How fine a power map can be read through a die?

1. The model

A laterally infinite die of thickness t and constant conductivity k is in steady state. A flux q₁cos(sx), of period λ = 2π/s, enters the front face z = 0, which exchanges no other heat. By linearity, each harmonic of a power map can be treated separately.

The back face z = t carries a metal film of conductivity kₘ and thickness d, taken as isothermal across its thickness and in perfect contact with the die. It loses heat to a fixed ambient with coefficient h. Thermoreflectance reads its temperature with an amplitude noise σ, the same for every harmonic. Call a harmonic recoverable if its back-face amplitude A is at least σ.

Predict: how does the film enter the boundary condition?

For a temperature rise θ(z)cos(sx), Laplace's equation gives θ″ = s²θ. Lateral conduction in the film removes Gs²θ per unit area, with G = kₘd. Hence −kθ′(t) = Hθ(t), where H = h + Gs², and

θ = A[cosh s(t − z) + (H/ks) sinh s(t − z)].

The front condition −kθ′(0) = q₁ gives

A = q₁/[ks sinh(st) + H cosh(st)].  (1)

2. Dimensional analysis

Predict: how many groups fix the cutoff?

The seven quantities s, t, k, h, G, q₁ and σ involve three dimensions: length, power and temperature. Four groups remain:

u = st, N = q₁t/(kσ), B = ht/k, M = G/(kt).

Then A = q₁t/(kD), and the cutoff u_c = s_c t solves

D(u) = u sinh u + (B + Mu²) cosh u = N.  (2)

D rises monotonically from B without bound. A single positive cutoff therefore exists if N > B, that is, q₁/h > σ.

3. Long and short periods

Predict: does A diverge as s → 0?

Expansion gives D = B + (1 + B/2 + M)u² + O(u⁴), so cooling keeps A finite. For B, M ≪ 1 there are two long-period regimes:

u ≪ √B: A ≈ (q₁/h)(1 − u²/B).

√B ≪ u ≪ 1: A ≈ [q₁/(kts²)](1 − u²/6 − B/u² − M).

The u²/6 comes from sinh u. The crossover u = √B corresponds to λ = 2π√(kt/h).

For short periods, rewrite D with ε = H/(ks) = B/u + Mu:

D = ½u eᵘ[1 + ε − (1 − ε)e^(−2u)].

Exponential attenuation takes over near u = 1. The cooling part of ε exceeds 1 for u < B, and the film part for u > 1/M.

4. Weak and strong signals

Predict: does the cutoff grow as a power of N?

First set B = M = 0. For N ≪ 1, inverting u²(1 + u²/6) ≈ N gives

u_c ≈ √N (1 − N/12).

For u ≫ 1 and ε ≪ 1, equation (2) becomes u eᵘ = 2N. The principal branch of the Lambert function, defined by W(y)e^W(y) = y, solves this:

s_c ≈ w/t, with w = W(2q₁t/(kσ)).  (3)

Iterating w = L − ln w, with L = ln 2N ≫ 1, gives w ≈ L − ln L + (ln L)/L. The square root has become a logarithm.

For the corrections, take the logarithm of (2) and linearise about w:

u_c ≈ w + [w/(1 + w)][e^(−2w) − B/w − Mw].  (4)

Cooling and film both lower the cutoff.

For B = M = 0, the inequalities u² < u sinh u < ½u eᵘ give W(2N) < u_c < √N. Place the crossover at u_c = 1, where N = sinh 1 = 1.18; the bounds there are 0.929 and 1.08.

5. Strong cooling or a strong film

Predict: what replaces (3) when ε ≫ 1?

With M = 0 and B ≫ max(1, u), the leading balance is B cosh u = N. Treating u sinh u as a perturbation gives

u_c ≈ (1 − 1/B) arcosh(N/B).

With B = 0, u ≫ 1 and Mu ≫ 1, the balance is ½Mu²eᵘ = N, solved by v = 2W(√(N/(2M))). Restoring the factor 1 + 1/(Mu) gives

u_c ≈ v − 1/[M(v + 2)].

6. Numbers for a model die

Take a model semiconductor die with assumed k = 50 W/(m K), h = 10000 W/(m² K), kₘ = 200 W/(m K) and d = 100 nm. An assumed thermoreflectance coefficient of 10⁻⁴ K⁻¹ and an assumed relative reflectance noise of 10⁻⁶ give σ = 10 mK. Apply q₁ = 100 W/cm². All results below are the model's.

At t = 100 µm, B = 0.020 and M = 0.0040. The crossovers u = √B, 1 and 1/M lie at periods of 4.44 mm, 628 µm and 2.51 µm. The shortest recoverable period 2π/s_c is:

t (µm) | N | from (3) (µm) | from (4) (µm) | root of (2) (µm)
25 | 50 | 46.4 | 47.0 | 47.0
100 | 200 | 139.9 | 140.5 | 140.5
400 | 800 | 445.1 | 446.4 | 446.4

Equation (3) is within 2 percent of the root in each row.

The cutoff bends from the square root √N to the nearly logarithmic W(2N) around N = 1.18, so the die with t = 100 µm, at N = 200, lies well inside the range of (3). The plot shows u_c against N for these two limiting forms and for the root of (2), both with B = M = 0 and with that die's B = 0.020 and M = 0.0040. The two roots separate visibly only for the weakest signals, where cooling pulls the cutoff down as N approaches B.

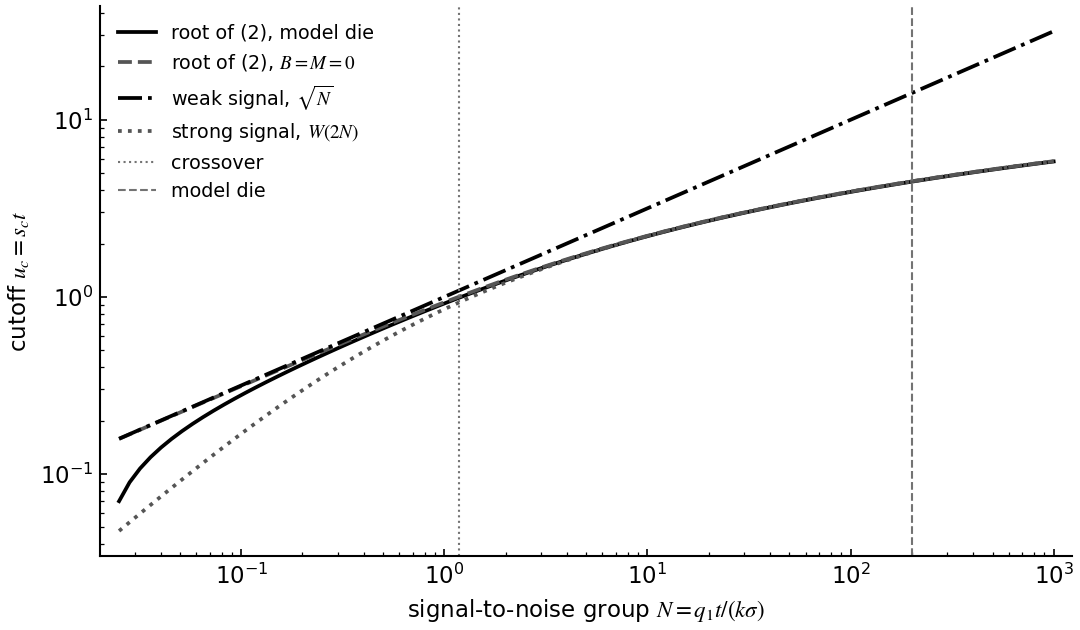

Predict: which helps more, quartering the noise or the thickness?

Differentiating (3) gives

∂ln s_c/∂ln σ = −1/(1 + w), ∂ln s_c/∂ln t = −w/(1 + w).

Thinning is w times as effective, and w = 4.49 at t = 100 µm. By (2), quartering σ shortens the limiting period from 141 to 112 µm, while quartering t shortens it to 47.0 µm.

By (3), doubling s_c at fixed thickness requires multiplying q₁/σ by 2eʷ, here 178. If σ falls as the inverse square root of the averaging time, that doubling at fixed q₁ takes 3.2 × 10⁴ times as long.